Kato adiabatic evolution and the intertwining property

Conventions. The Hilbert space is finite-dimensional. The scaled time s = t/τ runs from 0 to 1, τ is the duration, and T = τ/ħ, so that TH is dimensionless. A prime means d/ds, and [A,B] = AB − BA. H(s) is Hermitian and continuous in s. P(s) is an orthogonal projector (P² = P = P†), continuously differentiable in s, with [H(s),P(s)] = 0. Its rank is arbitrary, and Q = 1 − P. The Schrödinger propagator U obeys iU′ = TH U with U(0) = 1.

PROBLEM 1. The derivative of a projector

Show that PP′P = 0 and QP′Q = 0, and that [[P′,P],P] = P′.

Solution. Differentiate P² = P:

  P′P + PP′ = P′.  (1)

Multiply (1) by P from both sides. The left side becomes 2PP′P and the right side PP′P, so PP′P = 0. Multiply (1) by Q from both sides instead. Since PQ = QP = 0, the left side vanishes, so QP′Q = 0. The derivative therefore has only the blocks PP′Q and QP′P, which connect the range of P with its complement.

Now expand the double commutator:

  [[P′,P],P] = P′P² − PP′P − PP′P + P²P′ = P′P + PP′ − 2PP′P.

The last term is zero and the first two add up to P′ by (1). Hence

  [[P′,P],P] = P′.  (2)

PROBLEM 2. A generator that carries P(0) into P(s)

Define K = i[P′,P] and let U_A solve

  iU_A′ = (TH + K) U_A,  U_A(0) = 1.  (3)

Show that U_A is unitary and that U_A(s)P(0) = P(s)U_A(s). Determine when the Schrödinger propagator U has the same property.

Solution. P and P′ are Hermitian, so [P′,P]† = [P,P′] = −[P′,P], and K† = K. The generator in (3) is Hermitian and continuous, so U_A exists, is unique and is unitary.

Take first any continuous Hermitian generator G, with iW′ = GW and W(0) = 1. Then W′ = −iGW and (W†)′ = iW†G, which gives

  (W†PW)′ = W†(P′ + i[G,P])W.  (4)

For G = TH + K the first part commutes with P. The second part gives, with (2),

  i[K,P] = i·i[[P′,P],P] = −P′.  (5)

The bracket in (4) vanishes, so U_A†(s)P(s)U_A(s) keeps its initial value P(0). Multiplication by U_A(s) from the left yields the intertwining property:

  U_A(s)P(0) = P(s)U_A(s).  (6)

A state that starts in the range of P(0) is in the range of P(s) at every s, for every T > 0. The proof uses neither a basis nor the rank of P, and H may have any degeneracies inside that range.

For the Schrödinger propagator G = TH, and the bracket in (4) is P′. U therefore intertwines the projectors on the whole interval if and only if P′ = 0 throughout.

PROBLEM 3. Why this generator and not another

Find all continuous Hermitian generators G whose evolution satisfies (6). Show that TH + K is the one closest to TH in the norm ‖A‖² = tr(A†A), at each s.

Solution. If the evolution W satisfies (6), then W†PW is constant and (4) requires i[G,P] = −P′. By (5), K satisfies the same equation. Subtraction gives [G − K,P] = 0. Since TH commutes with P as well, we can write

  G = TH + K + D,  D† = D,  [D,P] = 0.  (7)

Conversely, every continuous D of this kind makes the bracket in (4) vanish. Equation (7) thus describes all the generators sought.

The distance to TH is

  ‖G − TH‖² = tr K² + tr D² + 2 tr(KD).

K has no diagonal blocks: PKP = i(PP′P − PP′P) = 0, and QKQ = 0 because PQ = QP = 0. Since D commutes with P, tr(PKD) = tr(PKDP) = tr(PKPD) = 0. The same steps with Q give tr(QKD) = 0. The sum of the two is tr(KD) = 0, and

  ‖G − TH‖² = tr K² + tr D².  (8)

The minimum is at D = 0, which is Kato's choice.

The minimum has a geometric value. Expanding K² and dropping the terms that contain PP′P leaves K² = P′PP′ + PP′P′P, so tr K² = 2 tr(PP′²). Multiplying (1) by P′ and taking the trace gives tr P′² = 2 tr(PP′²) too. Therefore

  tr K² = tr P′².  (9)

The correction is as large as the rate at which the projector turns.

PROBLEM 4. What the evolution does inside the range of P

Choose a continuously differentiable orthonormal frame |a(s)⟩ of the range of P(s). Derive the equation of motion of the coefficients, and the phase for rank one on a closed path.

Solution. By (6) the evolved frame vectors stay in the range of P(s), so

  U_A(s)|a(0)⟩ = Σ_b |b(s)⟩ C_ba(s),  C(0) = 1.

Insert this into (3) and project on ⟨b(s)|. The K term drops out because PKP = 0. With h_bc = ⟨b|H|c⟩ and 𝒜_bc = i⟨b|c′⟩ the result is

  iC′ = (Th − 𝒜)C.  (10)

The matrix 𝒜 is the Berry connection. It depends on the frame, while U_A does not, since (3) contains no frame.

For rank one, h is the energy E(s) and (10) integrates to

  C(s) = exp(−iT∫₀ˢE ds₁ + i∫₀ˢ𝒜 ds₁).  (11)

On a closed path, P(1) = P(0), take a frame with |a(1)⟩ = |a(0)⟩. Then C(1) is the dynamical phase factor times exp(iγ), with the Berry phase γ = ∫₀¹𝒜 ds.

PROBLEM 5. The Kato term of a two-band model

Let H = ε n·σ with ε > 0, a unit vector n(s) and the Pauli matrices σ. The lower band has energy −ε and projector P = (1 − n·σ)/2. Compute K.

Solution. P′ = −n′·σ/2, and the unit matrix drops out of the commutator. With [a·σ, c·σ] = 2i(a×c)·σ,

  [P′,P] = ¼[n′·σ, n·σ] = (i/2)(n′×n)·σ,

  K = i[P′,P] = ½(n×n′)·σ.  (12)

A generator ½ω·σ turns a Bloch vector r according to r′ = ω×r. Here ω = n×n′, and (n×n′)×n = n′ because n·n′ = 0. The Kato term alone thus turns the Bloch vector at the rate at which n moves.

PROBLEM 6. Gapped graphene on BN: a closed path in k

Model one valley of gapped graphene on BN by

  H(k) = ħv(k_xσ_x + k_yσ_y) + Δσ_z,  Δ > 0,

with k measured from the valley centre. The lower band is occupied. A uniform electric field drives k once counterclockwise around the circle k = k₀(cos θ, sin θ), θ = 2πs. Find U_A and the phase of the occupied band after one turn.

Solution. On the circle ε = √((ħvk₀)² + Δ²) is constant, and

  n = (sin α cos θ, sin α sin θ, cos α),  cos α = Δ/ε,  sin α = ħvk₀/ε.

With z the unit vector along the third axis, n′ = 2π z×n. Then n×n′ = 2π(z − n cos α), and (12) gives

  K = π(σ_z − cos α n·σ).  (13)

Set λ = Tε = τε/ħ and μ = λ − π cos α. The generator in (3) is μ n·σ + πσ_z. Now write U_A = RV with R(s) = exp(−iπsσ_z). This rotation satisfies iR′ = πσ_zR and R†(n·σ)R = n₀·σ, where n₀ = n(0). What remains is iV′ = μ n₀·σ V, so

  U_A(s) = exp(−iπsσ_z) exp(−iμs n₀·σ).  (14)

The intertwining property can be read off: the right factor commutes with P(0), and the left factor carries P(0) into P(s).

At s = 1 the left factor is −1, and n₀·σ is −1 on the range of P(0). Hence

  U_A(1)P(0) = −exp(iμ)P(0) = exp(iλ) exp(iγ)P(0),  γ = π(1 − cos α).  (15)

The factor exp(iλ) is the dynamical phase of a level at −ε. The frame vector (sin(α/2)e^(−iθ), −cos(α/2)) gives the same γ through Problem 4: its connection per unit angle is sin²(α/2), and the integral over 2π is π(1 − cos α).

If spin is added and H acts on it as the unit matrix 1₂, the occupied projector becomes P⊗1₂, of rank two. Equation (3) is then solved by U_A⊗1₂. Both spin states acquire the phase (15), and no spin basis had to be chosen.

PROBLEM 7. The Kato evolution against the Schrödinger evolution

For the same path, find the probability p(s) that the Schrödinger evolution has moved the electron to the upper band. Show that U approaches U_A as τ grows at fixed k₀, v and Δ. Evaluate the model for k₀ = 0.05 nm⁻¹ and τ = 1 ps, with an assumed velocity v = 1.0 × 10⁶ m/s and an assumed half-gap Δ = 25 meV.

Solution. With the same R, write U = RV. Now iV′ = b·σ V with the constant vector b = λn₀ − πz, so

  U(s) = exp(−iπsσ_z)[cos(Bs) − i sin(Bs) b·σ/B],

  B = |b| = √(μ² + π² sin²α).  (16)

The component of b along n₀ is μ. The perpendicular component has length π sin α, and it alone connects the two bands. Therefore

  p(s) = (π sin α/B)² sin²(Bs).  (17)

The Kato evolution has p = 0 at every s by (6).

For μ > 0, B − μ = π² sin²α/(B + μ) is at most π² sin²α/(2μ). The vector b/B differs from n₀ by at most (B − μ + π sin α)/B. Comparing (16) with (14), where exp(−iμs n₀·σ) = cos(μs) − i sin(μs) n₀·σ, every difference is bounded by a constant times 1/λ, uniformly in s. Since λ is proportional to τ, U − U_A vanishes at least as fast as 1/τ. The probability (17) is bounded by a constant times 1/τ².

Numbers of the model:

• Band energy: ε = 41.3 meV, with cos α = 0.605.
• Berry phase: γ = 1.24 rad, independent of τ.
• Dynamical phase: λ = 62.8 rad.
• Driving field: for charge −e, ħ dk/dt = −e𝓔, so the rotating field has magnitude 2πħk₀/(eτ) = 2.07 × 10⁵ V/m.
• Kato term as an energy: K has eigenvalues ±π sin α, and ħK/τ has eigenvalues ±1.65 meV. This is the term to be added to H(k) to keep the electron in the lower band.
• Without that term: p(1) = 0.00152, and the largest value along the path is 0.00169.
• For τ = 10 ps the largest value is 1.60 × 10⁻⁵.

In both cases B > π/2, so sin²(Bs) reaches 1 on the path and the largest value is (π sin α/B)². With the Kato term added, the electron remains in the lower band for both durations, and its phase after one turn is λ + γ modulo 2π.

The bound on (17) by a constant times 1/τ² is illustrated by the largest upper-band probability on the path without the Kato term, plotted against τ for k₀ = 0.05 nm⁻¹, v = 1.0 × 10⁶ m/s and Δ = 25 meV. As τ grows, the full result (π sin α/B)² approaches from above the line (π sin α/λ)², which falls as 1/τ².

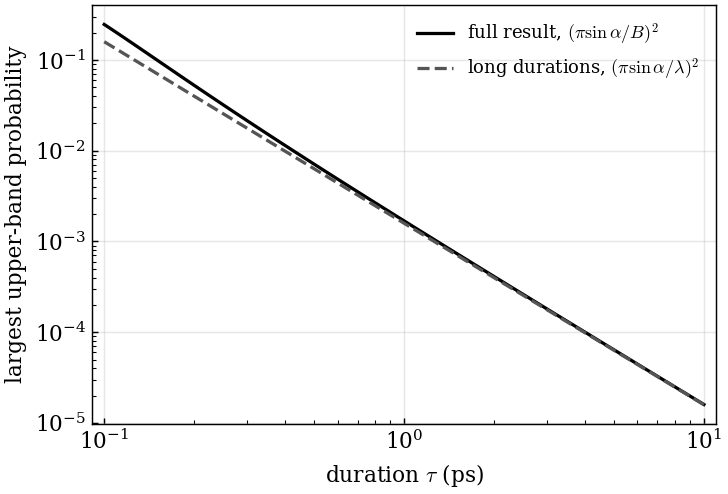

